An atom sits above a model metal: a hydrodynamic electron gas stopped by a hard wall at the edge of its positive background. I computed the atom's full dipole attraction, without retardation, and compared it with $-C_3/(z-z_p)^3$. All four curves share the same $C_3$, the strength of the attraction far away. Only $z_p$, the plane from which distance is counted, changes.

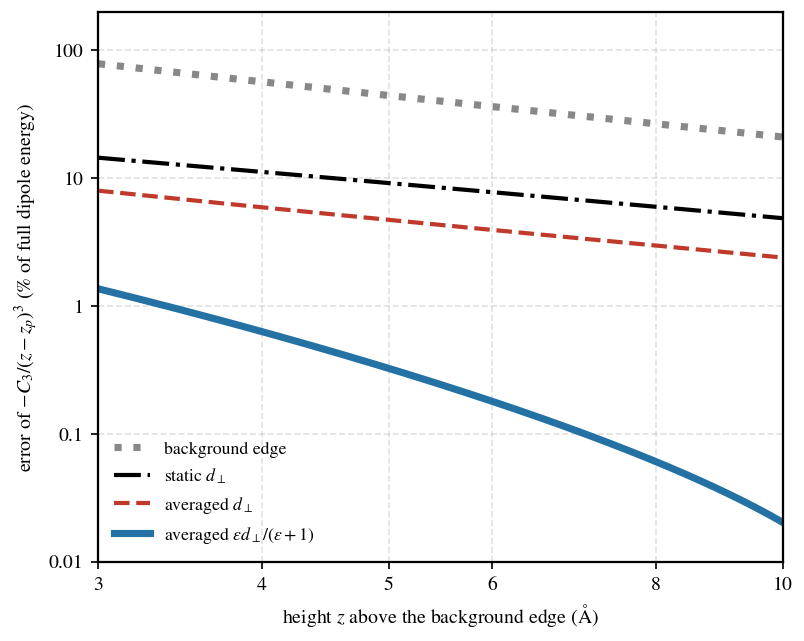

Grey first, with $z_p=0$. Suppose its whole error is a misplaced plane. At the right-hand edge I read the error as a fraction $e$ and solve

$$1+e=\left(\frac{10+s}{10}\right)^3$$

for the depth $s$ of the right plane. It comes out between 0.6 and 0.7 Å inside the edge.

Black puts the plane at the centroid $d_\perp$ of the charge induced by a static normal field, 0.83 Å deep. That is too deep, so now the attraction comes out too weak; the plot shows only the size of the error.

Red allows for the atom's dipole fluctuating. The metal must respond at all the (imaginary) frequencies that enter the energy, and at higher ones the induced charge lies closer to the wall. Averaging $d_\perp$ over them raises the plane.

Then the odd thing: black to red is a small step down, red to blue a plunge. Is the last correction so much bigger?

Quick sum. A plane misplaced by a small $\delta$ gives a relative error of about $3\delta/(z-z_0)$, with $z_0$ the right plane. At 10 Å, that distance is about 10.7 Å:

- black, 4.9%: $\delta\approx0.049\times10.7/3\approx0.175$ Å
- red, 2.4%: $\delta\approx0.024\times10.7/3\approx0.086$ Å

So the first correction moves the plane by $0.175-0.086\approx0.09$ Å, and the second by the 0.09 Å that is left. Nearly equal steps! The logarithmic axis shows how much error is *left*: the first step halves it, the second removes its leading part.

What does blue add? The atom's field also has a component along the surface. With $\varepsilon$ the bulk dielectric function, the normal response counts with share $\varepsilon/(\varepsilon+1)$ and the tangential one with $1/(\varepsilon+1)$. The tangential centroid lies exactly at the background edge here, so it pulls the plane up the remaining distance.

Check at the other end. At 3 Å, red's misplacement should cost $3\times0.086/3.7\approx7\%$, but red stands at 8%. The missing per cent or so is there on the plot: it is the height of blue at the same $z$, the error that remains even with the right plane.

Two notes for later. The hard wall forbids electrons from spilling out, so a plane inside the edge belongs to this model, not to any particular metal. And blue's tiny values test the plane, not the total energy of a real atom: for an argon-like one, the quadrupole term alone would add about 1% at 10 Å.